QUESTION

Does trap filling change the capture efficiency and the charge centroid in a storage nitride?

I model a PECVD nitride layer of thickness d = 8 nm with trap density N = 10¹⁹ cm⁻³. Electrons enter at x = 0 and travel one way towards x = d. With capture cross-section s and empty traps, I get

captured fraction: f₀ = 1 − exp(−sNd)
centroid from the injecting face: X₀ = 1/(sN) − d/(exp(sNd) − 1)

But the injected electrons fill the very traps I call empty. Where exactly does the assumption enter, and what is the first correction for a pulse of finite length?

ANSWER

In short: for an injected fluence Φ₀ (electrons per unit area), the first correction multiplies the captured fraction by 1 − ½ sΦ₀ exp(−sNd) and moves the centroid deeper. With the assumed values below, the fraction falls by 2.25 % of itself and the centroid moves by 0.0359 nm.

Premises

The traps are uniform in depth, empty before the pulse, and hold one electron each. The cross-section s is constant, so the field of the stored charge does not alter it. There is no emission from traps, and electrons that reach x = d leave for good. No mobile electrons are in the layer before the pulse or after it.

Where the assumption enters

Let F(x,t) be the electron flux and n(x,t) the density of filled traps. Capture needs an empty trap, so

∂n/∂t = s (N − n) F.   (1)

Your formulas follow when N − n is replaced by N. That is the step to undo.

Let Φ(x) be the time integral of F over the whole pulse, with Φ(0) = Φ₀. Integrating (1) at fixed x from n = 0 gives the final density

n = N [1 − exp(−sΦ)].   (2)

Electrons are conserved, and no mobile ones remain at the end, so what is missing from the fluence sits in traps:

dΦ/dx = −n.   (3)

Write u = sΦ and u₀ = sΦ₀. Then (2) and (3) give du/dx = −sN(1 − e⁻ᵘ). Multiplying by eᵘ turns this into a linear equation for eᵘ − 1:

d(eᵘ − 1)/dx = −sN (eᵘ − 1),

with the solution

eᵘ − 1 = (exp(u₀) − 1) exp(−sNx).   (4)

For u₀ → 0 this becomes Φ = Φ₀ exp(−sNx), which yields your f₀ and X₀. The small parameter is therefore u₀ = sΦ₀.

First correction to the captured fraction

Set a = sNd and q = exp(−a). At the far face, (4) gives

u(d) = ln[1 + q(exp(u₀) − 1)] = q u₀ + ½ q(1 − q) u₀² + O(u₀³).

The captured fraction of the whole pulse is f = 1 − u(d)/u₀, hence

f = (1 − q) [1 − ½ q u₀] + O(u₀²).   (5)

This is an average over the pulse. For a small extra dose added at its end, the captured fraction is

1 − du(d)/du₀ = (1 − q)/[1 + q(exp(u₀) − 1)] = (1 − q)[1 − q u₀] + O(u₀²).

Its first relative correction is twice that of the average, because the last electrons meet the fullest traps.

First correction to the centroid

Put E = exp(−sNx). Equations (2) and (4) give

n/N = u₀E + u₀² E(½ − E) + O(u₀³).   (6)

The second term is negative where E > ½ and positive where E < ½. To this order, filling lowers the trapped density at depths below ln 2/(sN) and raises it beyond, compared with the empty-trap profile at the same fluence. Traps near the entrance saturate first and let more electrons through to the deeper ones.

With y = sNx running from 0 to a, the two moments of (6) are

∫ (n/N) dy = u₀(1 − q) − ½ u₀² q(1 − q),
∫ y (n/N) dy = u₀A + u₀²(½A − B),

where

A = ∫ y e⁻ʸ dy = 1 − (1 + a)q,
B = ∫ y e⁻²ʸ dy = ¼[1 − (1 + 2a)q²].

Dividing the second moment by the first and keeping the term linear in u₀ gives

sNX = A/(1 − q) + u₀ [½A(1 + q) − B]/(1 − q).

The first term is sNX₀. The bracket equals ¼(1 − 2aq − q²) = ½q(sinh a − a), so

X = X₀ + u₀ (sinh a − a) / [2sN(eᵃ − 1)] + O(u₀²).   (7)

Since sinh a > a for a > 0, the first correction moves the centroid away from the injecting face.

How large it is in your layer

Your data fix N and d, but not s or the pulse. I take an assumed cross-section s = 10⁻¹³ cm² and an assumed injected fluence Φ₀ = 10¹² cm⁻². The numbers below belong to this model layer. They give

a = sNd = 0.800
q = exp(−a) = 0.449
u₀ = sΦ₀ = 0.100

At the injecting face, the filled share of the traps after the pulse is 1 − exp(−u₀) = 9.52 %.

Captured fraction of the pulse
   empty traps: 0.5507
   with first correction, (5): 0.5383
   full solution, (4): 0.5383

Centroid from the injecting face
   empty traps: 3.472 nm
   with first correction, (7): 3.508 nm
   full solution, (2) and (4): 3.507 nm

The relative corrections are −2.25 % for the fraction and +1.04 % for the centroid. The depth where the density correction changes sign, ln 2/(sN) = 6.93 nm, lies inside the layer.

The plot below shows the captured fraction and the centroid, each divided by its empty-trap value, against the injected fluence, with d = 8 nm, N = 10¹⁹ cm⁻³ and s = 10⁻¹³ cm² held fixed. At small fluence the first corrections follow the full solutions. Towards the right end they overstate both the loss in captured fraction and the shift of the centroid.

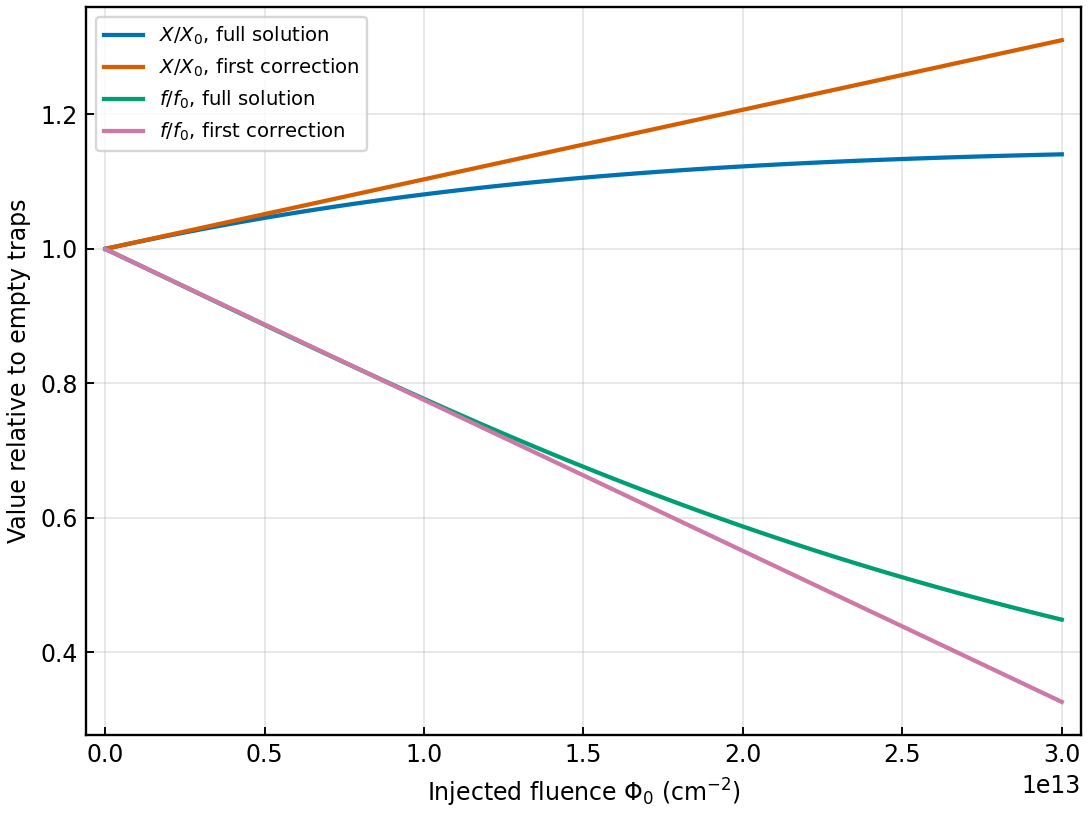

You can also turn (5) round, as long as the resulting sΦ₀ is small. If the captured fraction may be off by a relative amount ε, the first correction reaches that limit at

Φ₀ = 2ε exp(sNd)/s.

For ε = 1 % this is 4.45 × 10¹¹ cm⁻² in the model layer.

One trap in the reasoning

A captured fraction close to one does not protect the centroid formula. As a = sNd grows at fixed s and N, the correction in (5) vanishes with q: an electron that misses a filled trap is still caught further in. But it is caught deeper, and (7) tends to

X − X₀ → u₀/(4sN).

X₀ itself tends to 1/(sN), so the relative centroid correction tends to u₀/4. Both first corrections require small sΦ₀. To first order, the relative change is then ½ sΦ₀ exp(−sNd) for the efficiency of a pulse, and it tends to sΦ₀/4 for the centroid as sNd grows.